\section*{How does unequal page traffic change FIFO write amplification?}

\textbf{Question.} My enterprise drive has a physical-to-user capacity ratio $a=1.28$ and reclaims its blocks first in, first out. For uniform random page writes the write amplification is
\begin{equation}
A_0=\frac{a}{a+W_0(-a\,e^{-a})},
\end{equation}
with $W_0$ the principal Lambert function. My pages are not all rewritten equally often. Where does uniformity enter, and how much does $A$ change if it fails mildly?

\section*{Answer}

Uniformity enters where every page is given the same chance of surviving until its block is reclaimed. Dropping it raises $A$, at second order in the spread of the write rates.

\textbf{Model.} Let $A$ be all page writes, relocations included, per user write. Each user write independently picks page $i$ of $U$ with probability $r_i/U$, where $r_i>0$ and $\langle r\rangle=1$. All pages share one log in steady state, and $U\to\infty$ at fixed $a$, with blocks a vanishing fraction of the drive.

Measure time in user writes divided by $U$. A copy reaches the end of the log after $aU$ page writes, which is a time $\tau=a/A$. It is still valid then with probability $e^{-r\tau}$, and is relocated. The mean time between writes of a page is therefore
\begin{equation}
\int_0^\tau e^{-rt}\,dt=\frac{1-e^{-r\tau}}{r}.
\end{equation}
Its reciprocal, averaged over pages, is $A$. Multiplying by $\tau$ gives
\begin{equation}
a=\langle h(r\tau)\rangle,\qquad h(u)=\frac{u}{1-e^{-u}}.
\label{eq:balance}
\end{equation}

\textbf{The uniform case.} Setting every $r=1$ gives $\tau_0=a(1-e^{-\tau_0})$. With $w=\tau_0-a$ this reads $we^w=-ae^{-a}$. The root $w=-a$ means $\tau_0=0$; the positive $\tau_0$ belongs to $w=W_0(-ae^{-a})$, and $A_0=a/\tau_0$ is your formula.

\textbf{The first correction.} Write $r=1+\delta$ with $\langle\delta\rangle=0$, $\langle\delta^2\rangle=s^2$ and $|\delta|$ at most a fixed multiple of $s$. Expanding (\ref{eq:balance}) about $\tau_0$ at fixed $a$,
\begin{equation}
0=h'(\tau_0)\,\Delta\tau+\tfrac12 s^2\tau_0^2\,h''(\tau_0)+O(s^3).
\end{equation}
Since $A=a/\tau$, it follows that $\Delta A/A_0=\kappa s^2+O(s^3)$, with
\begin{equation}
\kappa=\frac{\tau_0h''(\tau_0)}{2h'(\tau_0)}
=\frac{\tau_0e^{-\tau_0}\left[\tau_0-2+(\tau_0+2)e^{-\tau_0}\right]}
{2(1-e^{-\tau_0})\left[1-(1+\tau_0)e^{-\tau_0}\right]}.
\end{equation}
The lower square bracket is positive because $e^{\tau_0}>1+\tau_0$. The upper one vanishes at $\tau_0=0$ and has the lower one as its derivative, so it is positive too. Hence $\kappa>0$. As $a\to1$, $\kappa\to(a-1)/3$ to leading order.

\textbf{Your drive.} For $a=1.28$, $\tau_0=0.516$, $A_0=2.481$ and $\kappa=0.0715$. The spread $s$ is not specified, so take an assumed workload: half the pages have $r=1+s$ and half $r=1-s$, with $s=0.5$. Then
\begin{equation}
\frac{\Delta A}{A_0}\approx\kappa s^2=1.79\,\%,
\end{equation}
which raises $A$ to $2.526$. Solving (\ref{eq:balance}) numerically for the same two rates, without expanding, gives $2.525$.

How well does the quadratic estimate hold as the spread grows? The plot shows $\Delta A/A_0$ against $s$ for the same half-and-half workload at fixed $a=1.28$, from the numerical solution and from $\kappa s^2$. The two curves are nearly indistinguishable at small $s$, and towards the right-hand end the estimate lies slightly too high.

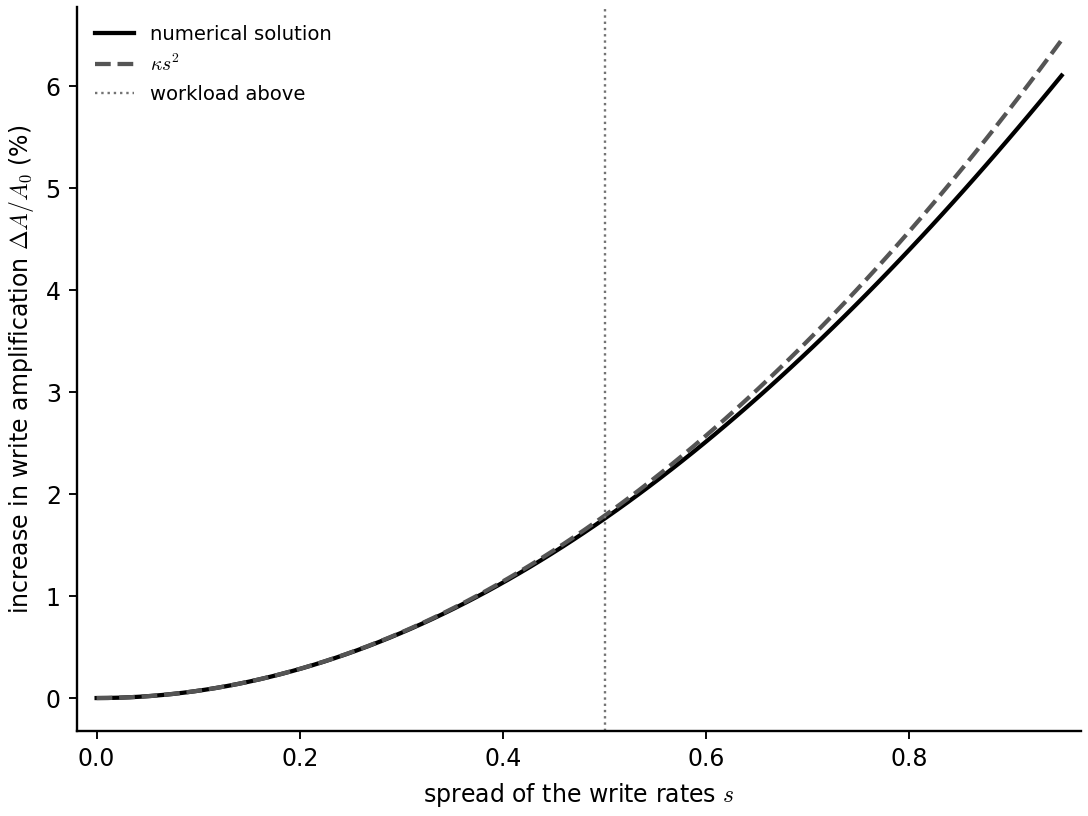

